\section*{Problem: an asymmetric In--O shell in amorphous IGZO}

An In K-edge EXAFS signal of an amorphous IGZO film has been filtered to its In--O shell. The readings below were made for this exercise and rounded as data are. Here $k$ is the photoelectron wavenumber, and $\Phi$ is the phase of the oscillation after subtraction of the known scattering phase $\varphi(k)$. It is continuous in $k$, on the branch that tends to zero as $k\to0$. With $A_\chi(k)$ the envelope of the oscillation and $F(k)$ the known backscattering amplitude (a length), the attenuation is
\begin{equation}
Y=-\ln\frac{B}{B_0},\qquad B=\frac{k\,A_\chi(k)}{F(k)},\qquad B_0=1\ \mbox{\AA}^{-2}.
\end{equation}

\begin{center}
\begin{tabular}{ccc}
\hline
$k$ (\AA$^{-1}$) & $\Phi$ (rad) & $Y$\\
\hline
3 & 13.03 & 0.64\\
5 & 21.65 & 0.82\\
7 & 30.28 & 1.20\\
9 & 38.89 & 1.74\\
11 & 47.38 & 2.28\\
\hline
\end{tabular}
\end{center}

Each phase has standard error $\sigma_\Phi=$ 0.02 rad and each attenuation $\sigma_Y=$ 0.04, rounding included. All errors are independent with zero mean, and $k$ is free of error.

\begin{enumerate}
\item[(a)] Relate $\Phi$ and $Y$ to the cumulants of the distance distribution, and find the error of a Gaussian-shell distance read at one $k$. (5 marks)
\item[(b)] Infer the mean distance and the third cumulant, with their standard errors. (5 marks)
\item[(c)] Fit one Gaussian shell to the same phases. By how much does the bond appear contracted, and do the data reject this fit? (4 marks)
\item[(d)] Infer the variance and the skewness, with their standard errors. (3 marks)
\item[(e)] Find the effect of a common phase offset and of the omitted cumulants. (3 marks)
\end{enumerate}

\section*{Solution}

\subsection*{(a) Phase and attenuation}

Premises: single scattering, one shell of $N$ oxygen neighbours with normalised distance distribution $P(r)$, and an amplitude factor $S_0^2$ and a mean free path $\lambda$ that do not depend on $k$. Then
\begin{equation}
\chi(k)=\frac{N S_0^2F(k)}{k}\int P(r)\,\frac{e^{-2r/\lambda}}{r^2}\,\sin[2kr+\varphi(k)]\,dr .
\end{equation}
Let $W=\int P(r)\,r^{-2}e^{-2r/\lambda}dr$ and $g(r)=P(r)\,r^{-2}e^{-2r/\lambda}/W$. The weighted distribution $g$ is normalised, and every cumulant below belongs to $g$. With $G(k)=\int g(r)e^{2ikr}dr$,
\begin{equation}
\chi(k)=\frac{N S_0^2WF(k)}{k}\,\mathrm{Im}\left[e^{i\varphi(k)}G(k)\right],\qquad
\ln G(k)=\sum_{n\ge1}\frac{(2ik)^n}{n!}\,C_n .
\end{equation}
$C_1$ is the mean, $C_2$ the variance and $C_3$ the third central moment. Odd orders give the phase of $G$ and even orders its modulus. Through third order in $k$,
\begin{equation}
\Phi=2kC_1-\frac43k^3C_3,\qquad Y=Y_0+2k^2C_2,\qquad Y_0=-\ln\frac{N S_0^2W}{B_0}.
\label{eq:model}
\end{equation}
A Gaussian shell at distance $R$ has $\Phi=2kR$. The distance read from the phase at one wavenumber is therefore
\begin{equation}
R(k)=\frac{\Phi}{2k}=C_1-\frac23k^2C_3 .
\label{eq:local}
\end{equation}
For $C_3>0$ the bond appears too short. If the distance is read from the slope instead, $\frac12\,d\Phi/dk=C_1-2k^2C_3$, and the error is three times as large.

\subsection*{(b) Mean distance and third cumulant}

The phases have equal standard errors, so minimise $\sum(\Phi_i-2k_iC_1+\frac43k_i^3C_3)^2$. With
\begin{equation}
S_n=\sum_ik_i^n,\qquad T_1=\sum_ik_i\Phi_i,\qquad T_3=\sum_ik_i^3\Phi_i,
\end{equation}
the two conditions for the minimum are
\begin{equation}
2C_1S_2-\frac43C_3S_4=T_1,\qquad 2C_1S_4-\frac43C_3S_6=T_3 .
\label{eq:normal}
\end{equation}
Their solution, with $D=S_2S_6-S_4^2$, is
\begin{equation}
C_1=\frac{S_6T_1-S_4T_3}{2D},\qquad C_3=\frac{3\,(S_4T_1-S_2T_3)}{4D}.
\label{eq:est}
\end{equation}

\textbf{Errors.} Independent phase errors give $\mathrm{Var}\,T_1=\sigma_\Phi^2S_2$, $\mathrm{Var}\,T_3=\sigma_\Phi^2S_6$ and $\mathrm{Cov}(T_1,T_3)=\sigma_\Phi^2S_4$. Hence
\begin{equation}
\mathrm{Var}(S_6T_1-S_4T_3)=\sigma_\Phi^2(S_6^2S_2-2S_6S_4^2+S_4^2S_6)=\sigma_\Phi^2S_6D ,
\end{equation}
and in the same way $\mathrm{Var}(S_4T_1-S_2T_3)=\sigma_\Phi^2S_2D$. It follows that
\begin{equation}
\sigma(C_1)=\frac{\sigma_\Phi}{2}\sqrt{\frac{S_6}{D}},\qquad
\sigma(C_3)=\frac{3\sigma_\Phi}{4}\sqrt{\frac{S_2}{D}} .
\end{equation}

\textbf{Values.} The mean distance is $C_1=$ 2.1701 \AA\ with standard error 0.0015 \AA. The third cumulant is $C_3=$ 1.99 × 10⁻⁴ \AA$^3$ with standard error 2.5 × 10⁻⁵ \AA$^3$.

By equation (\ref{eq:local}), the reading error is −0.0012 \AA\ at the lowest wavenumber of the table and −0.0161 \AA\ at the highest.

\subsection*{(c) The apparent contraction}

With $C_3$ set to zero, least squares gives $R_G=T_1/(2S_2)$. Dividing the first of equations (\ref{eq:normal}) by $2S_2$ gives
\begin{equation}
R_G=C_1-\frac23\,\frac{S_4}{S_2}\,C_3 .
\label{eq:RG}
\end{equation}
The fit over the whole table thus acts as a reading at the wavenumber $\sqrt{S_4/S_2}=$ 9.24 \AA$^{-1}$. Numerically $R_G=$ 2.1588 \AA, and
\begin{equation}
\Delta=R_G-C_1=-\frac23\,\frac{S_4}{S_2}\,C_3
\end{equation}
is −0.0113 \AA, with standard error 0.0014 \AA.

The formal standard error of the Gaussian-shell distance is $\sigma(R_G)=\sigma_\Phi/(2\sqrt{S_2})=$ 5.9 × 10⁻⁴ \AA. The contraction is more than ten times this, so the formal error does not cover the displacement.

The errors of $R_G$ and $C_3$ are uncorrelated, because $\mathrm{Cov}(T_1,S_4T_1-S_2T_3)=\sigma_\Phi^2(S_4S_2-S_2S_4)=0$. Equation (\ref{eq:RG}) then gives
\begin{equation}
\sigma^2(C_1)=\sigma^2(R_G)+\left(\frac23\,\frac{S_4}{S_2}\right)^2\sigma^2(C_3).
\end{equation}
The second term is the price in precision for removing the displacement.

\textbf{Test of the fit.} Let $X^2$ be the sum of squared phase residuals divided by $\sigma_\Phi^2$. For a correct linear model its expectation is the number of data less the number of fitted parameters. The fit with $C_3$ has $X^2=$ 3.1 against an expectation of 3. The Gaussian shell has $X^2=$ 67 against an expectation of 4. The difference equals $[C_3/\sigma(C_3)]^2$, and $C_3$ lies 8.0 standard errors from zero. The data reject the Gaussian shell.

The distance $R(k)=\Phi/(2k)$ read at each wavenumber is plotted against $k$, with the fit of equation (\ref{eq:local}) at the fitted $C_1$ and $C_3$, and with the constant levels $R_G$ and $C_1$. The readings fall as $k$ grows, as the fit with $C_3$ does, whereas the Gaussian shell lies below the first four readings and above the last. The fitted curve starts from $C_1$ at $k=0$ and crosses $R_G$ at 9.24 \AA$^{-1}$.

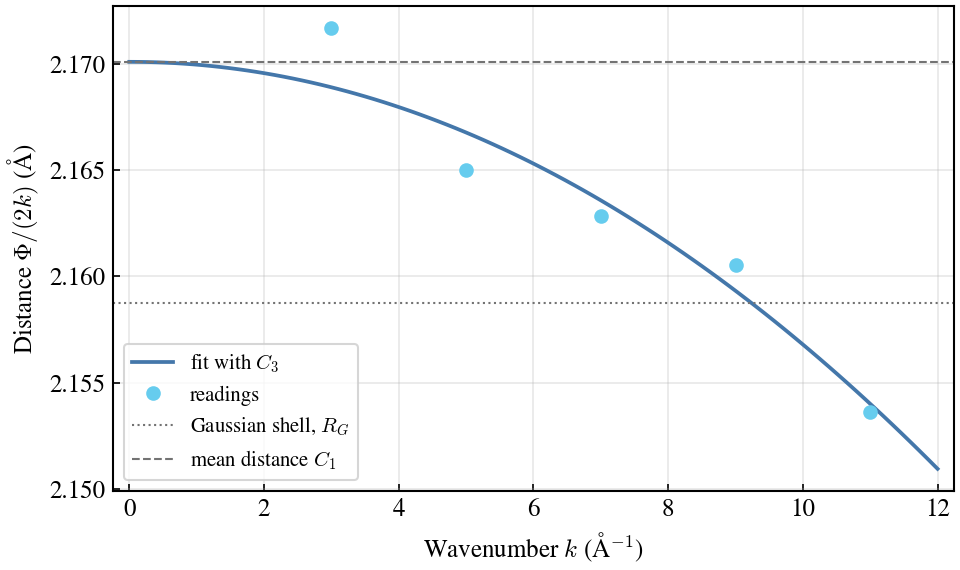

\subsection*{(d) Variance and skewness}

Equation (\ref{eq:model}) makes $Y$ a straight line in $k^2$ with slope $2C_2$. For the five readings, with $E=5S_4-S_2^2$,
\begin{equation}
C_2=\frac{5\sum_ik_i^2Y_i-S_2\sum_iY_i}{2E},\qquad
\sigma(C_2)=\frac{\sigma_Y}{2}\sqrt{\frac5E}.
\end{equation}
The error follows from $\sum_i(5k_i^2-S_2)^2=25S_4-5S_2^2=5E$. The result is $C_2=$ 0.00751 \AA$^2$ with standard error 2.2 × 10⁻⁴ \AA$^2$.

The skewness is $\gamma=C_3/C_2^{3/2}$. Phase and attenuation errors are independent, so to first order
\begin{equation}
\left[\frac{\sigma(\gamma)}{\gamma}\right]^2=\left[\frac{\sigma(C_3)}{C_3}\right]^2+\frac94\left[\frac{\sigma(C_2)}{C_2}\right]^2 .
\end{equation}
This gives $\gamma=$ 0.31 with standard error 0.041. The larger contribution comes from $C_3$.

\subsection*{(e) Phase offset and omitted cumulants}

\textbf{Common phase offset.} An error $\varepsilon$ in $\varphi(k)$ that is the same at every $k$ adds $\varepsilon S_1$ to $T_1$ and $\varepsilon S_3$ to $T_3$, up to a common sign. Equations (\ref{eq:est}) are linear in the data, so
\begin{equation}
\delta C_1=\varepsilon\,\frac{S_6S_1-S_4S_3}{2D},\qquad
\delta C_3=\frac{3\varepsilon}{4}\,\frac{S_4S_1-S_2S_3}{D}.
\end{equation}
For $\varepsilon=\sigma_\Phi$ the shifts are 0.0022 \AA\ and 1.8 × 10⁻⁵ \AA$^3$. The first exceeds $\sigma(C_1)$, while the second is below $\sigma(C_3)$. An offset of this size therefore matters more for the distance than for the asymmetry, when each is measured by its own standard error.

\textbf{Omitted cumulants.} The next terms are $+\frac4{15}k^5C_5$ in $\Phi$ and $-\frac23k^4C_4$ in $Y$. Their size needs a shape for $g$. Assume a shifted gamma distribution with shape parameter $a$ and scale $\theta$, for which $C_n=(n-1)!\,a\theta^n$ when $n\ge2$. Elimination of $a$ and $\theta$ gives
\begin{equation}
C_4=\frac{3C_3^2}{2C_2},\qquad C_5=\frac{3C_3^3}{C_2^2}.
\end{equation}
Inserting the omitted terms into the estimators gives the biases, fitted minus true:
\begin{equation}
b_1=\frac{2C_5}{15}\,\frac{S_6^2-S_4S_8}{D},\qquad
b_3=\frac{C_5}{5}\,\frac{S_4S_6-S_2S_8}{D},\qquad
b_2=-\frac{C_4}{3}\,\frac{5S_6-S_2S_4}{E}.
\end{equation}
Evaluated with the fitted $C_2$ and $C_3$, they are $b_1=$ −2.5 × 10⁻⁴ \AA, $b_3=$ −1.3 × 10⁻⁵ \AA$^3$ and $b_2=$ −3.4 × 10⁻⁴ \AA$^2$. For this assumed shape, $b_1$ and $b_3$ are smaller in magnitude than the standard errors of $C_1$ and $C_3$. For the same shape, the bias $b_2$ is larger in magnitude than $\sigma(C_2)$, so the quoted standard error of the variance does not cover it.